# Residual beam motion in conjugate blanking

## 1. Question

Blanking plates of length $L$ = 10 mm are centred on a crossover in a column of kinetic energy $W$ = 20 keV. The plate voltage rises from zero at the rate $\dot V$ = 20 V/ns. The crossover is imaged onto the wafer, so plate centre and wafer are conjugate.

Four parameters are assumed, and the numerical results are those of this model:

- plate gap $d$ = 1 mm;
- final voltage $V_f$ = 30 V, at which the ramp stops;
- deflection $\theta_b$ = 0.002 rad, at which a downstream aperture has cut off the whole beam;
- magnification from crossover to wafer, of magnitude $M$ = 0.02.

Predict the sign and size of the displacement of the virtual crossover, first by reasoning and then by calculation, when each of these changes is made separately.

- **A.** A static bias of 5 V is added.
- **B.** The ramp rate is doubled, or the ramp is reversed.
- **C.** The plates are made twice as long.
- **D.** The gap is halved.
- **E.** The energy is raised to 50 keV.
- **F.** The crossover is moved 0.2 mm along the axis.
- **G.** The full voltage is applied in 0.05 ns.
- **H.** The plates are cut in two, and the drive of the downstream half is delayed.

For C, D and E, also give the answer when the ramp rate is readjusted to keep the cut-off time.

## 2. Premises and conventions

1. The electron has charge $-e$, with $e>0$, and rest mass $m$. It moves along $+z$ with speed $v$, where $\gamma=1+W/mc^2$ and $v=c\sqrt{1-\gamma^{-2}}$.
2. The plates occupy $-L/2<z<L/2$. The voltage $V$ is the potential of the plate at $x=+d/2$ relative to the plate at $x=-d/2$. Positive $V$ pushes the electron towards $+x$.
3. The electric field is uniform between the plates, vanishes outside them and follows $V(t)$ without delay. The magnetic field of the charging currents is taken as zero on the beam path. Electrons do not interact with each other.
4. Terms of first order in $V$ and in the height and slope of a ray are kept; their products are dropped. The work done by the field is such a product, so $\gamma$ and $v$ are constant.
5. An electron is labelled by the time $t$ at which it passes $z=0$. It is at $z=vs$ at time $t+s$. The transit time is $\tau=L/v$, so $|s|<\tau/2$ between the plates.
6. The aperture selects by slope. Some of the beam passes for $\theta<\theta_b$ and none for $\theta\ge\theta_b$.

The virtual crossover is the point from which the outgoing rays appear to come when extended backwards as straight lines. A displacement $\xi$ of this point moves the spot on the wafer by $M|\xi|$. Signs refer to the $x$ axis at the blanker.

## 3. The displacement

### Arbitrary waveform

The transverse momentum is $\gamma m\,\mathrm dx/\mathrm ds$ and the force is $eV/d$. Hence

$$\frac{\mathrm d^2x}{\mathrm ds^2}=\kappa\,V(t+s),\qquad \kappa=\frac{e}{\gamma m d}.\tag{1}$$

In the interval $\mathrm ds$ the slope receives a kick $\mathrm d\theta=\kappa V\,\mathrm ds/v$. A kick at $vs$ adds $(z-vs)\,\mathrm d\theta$ to the outgoing ray at the plane $z$. Summing the kicks turns an incoming ray $x_0+x_0'z$ into

$$x_{\rm out}(z)=x_0+x_0'z+\theta z+\xi,\tag{2}$$

with

$$\theta=\frac{\kappa}{v}\int_{-\tau/2}^{\tau/2}V(t+s)\,\mathrm ds,\qquad \xi=-\kappa\int_{-\tau/2}^{\tau/2}s\,V(t+s)\,\mathrm ds.\tag{3}$$

Neither quantity depends on $x_0$ or $x_0'$. All rays with the same $t$ are therefore tilted by $\theta$, and their crossover at $z=0$ is displaced by $\xi$.

**Sign rule.** A positive kick upstream of the centre moves the virtual crossover towards $+x$. A positive kick downstream moves it towards $-x$. With a static voltage the kicks at $\pm s$ are equal and cancel in $\xi$. With a rising voltage the downstream kicks are the larger, and $\xi<0$.

Integrate $\xi$ by parts, using $(s^2-\tau^2/4)/2$ as the antiderivative of $s$. It vanishes at both ends of the plates, so

$$\xi=-\frac{\kappa}{2}\int_{-\tau/2}^{\tau/2}\left(\frac{\tau^2}{4}-s^2\right)V'(t+s)\,\mathrm ds,\tag{4}$$

where $V'$ is the time derivative of the voltage. The displacement is a weighted integral of $V'$ over the transit, with the largest weight at the plate centre.

### Linear ramp

Let $V'=\dot V$ throughout the transit, so that $V(t+s)=V(t)+\dot Vs$. The constant part gives $\theta$. The part odd in $s$ gives $\xi$, through $\int s^2\,\mathrm ds=\tau^3/12$:

$$\theta=S\,V(t),\qquad S=\frac{\kappa\tau}{v}=\frac{eL}{\gamma m d v^2},\tag{5}$$

$$\boxed{\;\xi=-\frac{\kappa\dot V\tau^3}{12}=-\frac{eL^3}{12\,\gamma m d v^3}\,\frac{\mathrm dV}{\mathrm dt}\;}\tag{6}$$

For $W\ll mc^2$, $\gamma\to1$ and the magnitude becomes $eL^3|\dot V|/(12mdv^3)$.

The three powers of $\tau$ have separate origins:

- the voltage changes during the transit by $\dot V\tau$;
- the resulting imbalance of force acts for a time proportional to $\tau$;
- the resulting transverse velocity is extrapolated over a time proportional to $\tau$.

The ramp runs from time $0$ to $T=V_f/\dot V$. Equations (5) and (6) hold for electrons whose whole transit lies within it:

$$\tau/2\le t\le T-\tau/2.\tag{7}$$

Cut-off requires the voltage $V_b=\theta_b/S$ and occurs at $t_b=V_b/\dot V$, provided $t_b$ satisfies (7). Eliminating $\dot V=\theta_b/(St_b)$ from (6) gives

$$\xi=-\frac{\theta_bL^2}{12\,v\,t_b}.\tag{8}$$

Equation (6) gives the response at fixed ramp rate. Equation (8) gives the response at fixed cut-off time.

## 4. Baseline

Write $\xi_0=-X$ for the baseline value of (6).

| Quantity | Value |
|---|---|
| $\gamma$ | 1.039 |
| $v$ | 8.15 × 10⁷ m/s |
| Transit time $\tau$ | 0.123 ns |
| Ramp duration $T$ | 1.50 ns |
| Sensitivity $S$ | 2.55 × 10⁻⁴ rad/V |
| Cut-off voltage $V_b$ | 7.85 V |
| Cut-off time $t_b$ | 0.392 ns |
| Displacement $\xi_0$ | −521 nm |
| On the wafer, $MX$ | 10.4 nm |

The cut-off time satisfies (7), here and in cases A to E. At $V_f$ the axial ray leaves the plates at a height $\kappa V_f\tau^2/2$ = 0.0382 mm, less than $d/2$. It also clears the plates in cases C and D.

An electron with $|t|<\tau/2$ meets the start of the ramp between the plates. It spends the last fraction $u=1/2+t/\tau$ of its transit on the ramp. Integrating (4) from $s=\tau/2-u\tau$ to $\tau/2$ gives

$$\xi=-X\,(3u^2-2u^3),\qquad 0\le u\le1.\tag{9}$$

The spot thus moves out during one transit time and then stays at the distance $MX$ until the beam is cut off. The virtual crossover returns to the axis at the end of the ramp, when no beam passes.

## 5. Responses

### A. Static bias added

**Reasoning.** The bias adds equal kicks at $+s$ and $-s$. They add in the slope and cancel in the displacement. Prediction: $\xi$ is unchanged, and a positive bias brings the cut-off forward.

**Calculation.** A bias $V_0$ adds $-\kappa V_0\int s\,\mathrm ds=0$ to $\xi$ in (3), so $\xi$ = −521 nm as before. The slope gains $SV_0$ = 0.00127 rad. The cut-off time falls to $(V_b-V_0)/\dot V$ = 0.142 ns. The bias shortens the exposure by the displaced spot and leaves its position as it was.

### B. Ramp doubled or reversed

**Reasoning.** The displacement comes from the difference between downstream and upstream kicks, which is proportional to $\dot V$. Prediction: twice the rate gives twice the displacement, with the same sign. A falling ramp makes the upstream kicks the larger and reverses the sign.

**Calculation.** At 40 V/ns, (6) gives $\xi$ = −1040 nm, and $t_b$ falls to 0.196 ns. By (8) the product $|\xi|t_b=\theta_bL^2/(12v)$ does not depend on the rate, so faster blanking costs displacement in proportion.

On a ramp falling from $V_f$ at the baseline rate, $\xi$ = +521 nm. The spot disappears on one side of its rest position and reappears on the other. The two positions on the wafer are $2MX$ = 20.8 nm apart.

### C. Plates twice as long

**Reasoning.** The transit time doubles, and each of the three factors of $\tau$ doubles with it. Prediction: the same sign and 8 times the size. The sensitivity also doubles, so half the ramp rate restores the cut-off time and leaves a factor 4.

**Calculation.** For plates of 20 mm, (6) gives $\xi$ = −4170 nm, with $t_b$ = 0.196 ns. With the rate reduced to 10 V/ns, the cut-off time has its baseline value and $\xi$ = −2080 nm. This is $4\xi_0$, as the factor $L^2$ in (8) requires.

Doubling the length and doubling the rate both halve $t_b$. The longer plates do so with 4 times the displacement of the faster ramp.

### D. Gap halved

**Reasoning.** Every kick doubles, while the timing and the lever arms stay the same. Prediction: $\xi$ and $S$ both double. Halving the ramp rate then restores the original field at each instant up to cut-off, and with it the original displacement.

**Calculation.** For a gap of 0.500 mm, (6) gives $\xi$ = −1040 nm. At 10 V/ns it gives −521 nm, in agreement with (8), which does not contain $d$. At fixed cut-off time the narrower gap lowers the cut-off voltage to 3.92 V and has no effect on the displacement.

### E. Energy raised

**Reasoning.** A faster electron spends less time between the plates. Prediction: the same sign and a smaller size. With the nonrelativistic speed $v_{\rm nr}=\sqrt{2W/m}$, the factor $\tau^3$ scales as $W^{-3/2}$, which gives a ratio of 0.253.

To find the direction of the relativistic correction, use $v_{\rm nr}^2=2c^2(\gamma-1)$ and $v^2=c^2(\gamma^2-1)/\gamma^2$. The ratio of (6) to its nonrelativistic form is

$$\frac{\xi}{\xi_{\rm nr}}=\frac{v_{\rm nr}^3}{\gamma v^3}=\gamma^2\left(\frac{2}{\gamma+1}\right)^{3/2}.\tag{10}$$

Its logarithmic derivative with respect to $\gamma$ is $2/\gamma-3/[2(\gamma+1)]$, which is positive. The displacement therefore falls more slowly than $W^{-3/2}$.

**Calculation.** The factor (10) is 1.049 at 20 keV and 1.122 at 50 keV. At the higher energy $v$ = 1.24 × 10⁸ m/s, and (6) gives $\xi$ = −141 nm. The ratio to the baseline is 0.271, above the nonrelativistic estimate.

The sensitivity falls too. The cut-off voltage rises to 19.1 V, still below $V_f$, and $t_b$ rises to 0.955 ns. Restoring the cut-off time takes 48.7 V/ns. Then $\xi$ = −343 nm, and the ratio to the baseline is 0.659, the inverse ratio of the speeds, as (8) requires.

### F. Crossover moved along the axis

Let the crossover lie at $z=\Delta$, with $\Delta>0$ downstream. The plates stay in place, and the following optics is refocused on the crossover at the same $M$.

**Reasoning.** For $\Delta>0$ more of the plate length lies upstream of the crossover. By the sign rule a positive voltage now gives a positive displacement, even when static. Prediction: on the rising ramp this term opposes $\xi_0$ and grows with the deflection. For $\Delta<0$ it adds to $\xi_0$.

**Calculation.** Evaluate the added terms of (2) at $z=\Delta$:

$$\xi_\Delta=\xi+\theta\Delta.\tag{11}$$

On the linear ramp the virtual crossover now drifts at the rate $S\dot V\Delta$, of magnitude 1020 nm/ns. At cut-off the added term has magnitude $\theta_b|\Delta|$ = 400 nm. The displacement at cut-off is −121 nm for the downstream move and −921 nm for the upstream move. It vanishes at cut-off for $\Delta=X/\theta_b$ = 0.261 mm.

On the falling ramp $\xi$ changes sign, while $\theta$ runs through the same positive values. At a given $\theta$ the larger of the two magnitudes is

$$\max\left(|\theta\Delta-X|,\ |\theta\Delta+X|\right)=X+\theta|\Delta|.\tag{12}$$

For equal rising and falling rates, the centred crossover therefore minimises the larger displacement.

### G. Rise time shorter than the transit time

The voltage now rises linearly to $V_f$ in $T_f$ = 0.05 ns. Since $T_f<\tau$, no electron satisfies (7).

**Reasoning.** The rate is 30 times the baseline, and proportional scaling by (6) would give a magnitude of 1.56 × 10⁴ nm. But no electron can see a voltage change greater than $V_f$. In (4) the weight $(\tau^2/4-s^2)/2$ is at most $\tau^2/8$, and the integral of $V'$ is at most $V_f$. Any monotonic rise therefore obeys

$$|\xi|\le\frac{\kappa V_f\tau^2}{8},\tag{13}$$

which is 9550 nm. Prediction: the sign stays negative, and the size saturates below this bound.

**Calculation.** Let the midpoint of the rise occur at $s=s_0$ in the transit of a given electron. Later electrons have smaller $s_0$. For $|s_0|\le(\tau-T_f)/2$ the whole rise lies within the transit. Put $V'=V_f/T_f$ on the interval $s_0\pm T_f/2$ in (4), and take $\theta$ from (3):

$$\xi=-\kappa V_f\left(\frac{\tau^2}{8}-\frac{s_0^2}{2}-\frac{T_f^2}{24}\right),\qquad \theta=SV_f\left(\frac12-\frac{s_0}{\tau}\right).\tag{14}$$

The magnitude peaks at $s_0=0$, where $\xi$ = −9030 nm. The peak reaches the bound (13) as $T_f\to0$ and joins (6) at $T_f=\tau$.

Cut-off occurs at $s_0=\tau(1/2-V_b/V_f)$ = 0.0292 ns. This value is positive and within the range of (14), so the beam is cut off before the peak. The weight in (4) falls with $|s|$, so $|\xi|$ grows steadily as $s_0$ decreases towards zero. The last transmitted electrons thus have the largest displacement that reaches the wafer: $\xi$ = −6850 nm, or 13.2 times the baseline.

Compared with the linear-ramp law (6), which grows as $1/T_f$, the peak displacement and the displacement at cut-off both saturate as the rise time is shortened, here at fixed $V_f$ = 30 V with the baseline plates and energy. The peak leaves (6) at $T_f=\tau$ and approaches the bound (13). The value at cut-off leaves it earlier, at $T_f=\tau V_f/(2V_b)$ = 0.234 ns, follows first (9), with $X$ taken at the rate $V_f/T_f$, and then (14), and levels off at 7380 nm.

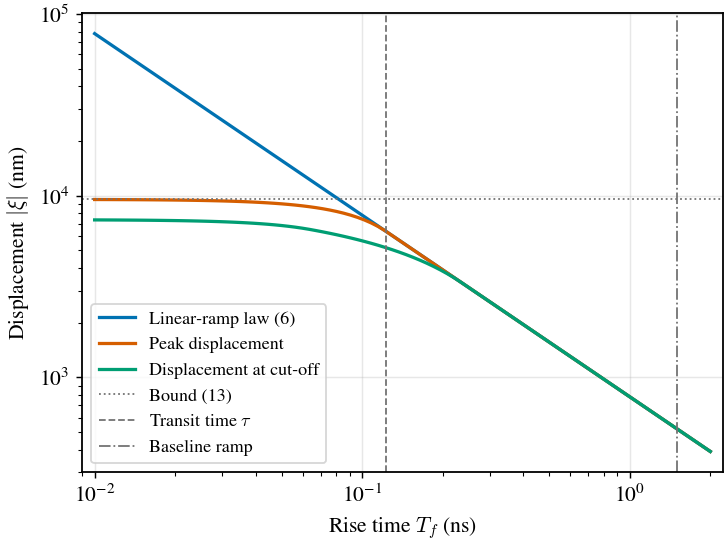

### H. Split plates with a delayed drive

The half with $z<0$ carries $V(t)$, and the half with $z>0$ carries $V(t-t_d)$. The halves adjoin, and premise 3 applies to each.

**Reasoning.** A static voltage is the same on both halves and still gives no displacement. On the rising ramp the delay weakens the downstream kicks, which were the larger ones. Prediction: $\xi$ moves towards zero and then changes sign.

Take first $t_d=\tau/2$, the flight time between the centres of the halves. The two halves then give equal deflections at $z=\pm L/4$, and these cancel in $\xi$. Each half keeps its own transit term, which by the $L^3$ law is $\xi_0/8$. A quarter of the baseline remains, so cancellation needs a longer delay.

**Calculation.** While both halves are on the linear ramp, the delay lowers the downstream voltage by $\dot Vt_d$. From (3),

$$\xi=-\kappa\dot V\left(\frac{\tau^3}{12}-t_d\int_0^{\tau/2}s\,\mathrm ds\right)=-X\left(1-\frac{3t_d}{2\tau}\right).\tag{15}$$

For $t_d\ge\tau/2$ this applies to electrons with $t_d\le t\le T$. At $t_d=\tau/2$ = 61.3 ps it gives $\xi=\xi_0/4$ = −130 nm, as predicted. The displacement vanishes at

$$t_d=\frac{2\tau}{3},\tag{16}$$

which is 81.8 ps. Each further picosecond of delay adds 6.37 nm. The condition (16) does not contain $\dot V$, so the same delay cancels the displacement on the linear part of the falling ramp.

The deflection becomes $\theta=S\,[V(t)-\dot Vt_d/2]$. With the delay (16), cut-off moves to $t_b+t_d/2$ = 0.433 ns, within the range of (15).

## 6. Results

Each entry is the displacement at $\theta=\theta_b$. A positive ratio means the baseline direction, towards $-x$.

| Change | $\xi/\xi_0$ | On the wafer (nm) |
|---|---|---|
| None, or A: static bias | 1 | 10.4 |
| B: rate doubled | 2 | 20.8 |
| B: ramp reversed | −1 | 10.4 |
| C: length doubled, same rate | 8 | 83.4 |
| C: length doubled, same $t_b$ | 4 | 41.7 |
| D: gap halved, same rate | 2 | 20.8 |
| D: gap halved, same $t_b$ | 1 | 10.4 |
| E: 50 keV, same rate | 0.271 | 2.82 |
| E: 50 keV, same $t_b$ | 0.659 | 6.86 |
| F: crossover downstream | 0.232 | 2.42 |
| F: crossover upstream | 1.77 | 18.4 |
| G: rise in 0.05 ns | 13.2 | 137 |
| H: delay $\tau/2$ | 1/4 | 2.61 |
| H: delay $2\tau/3$ | 0 | 0 |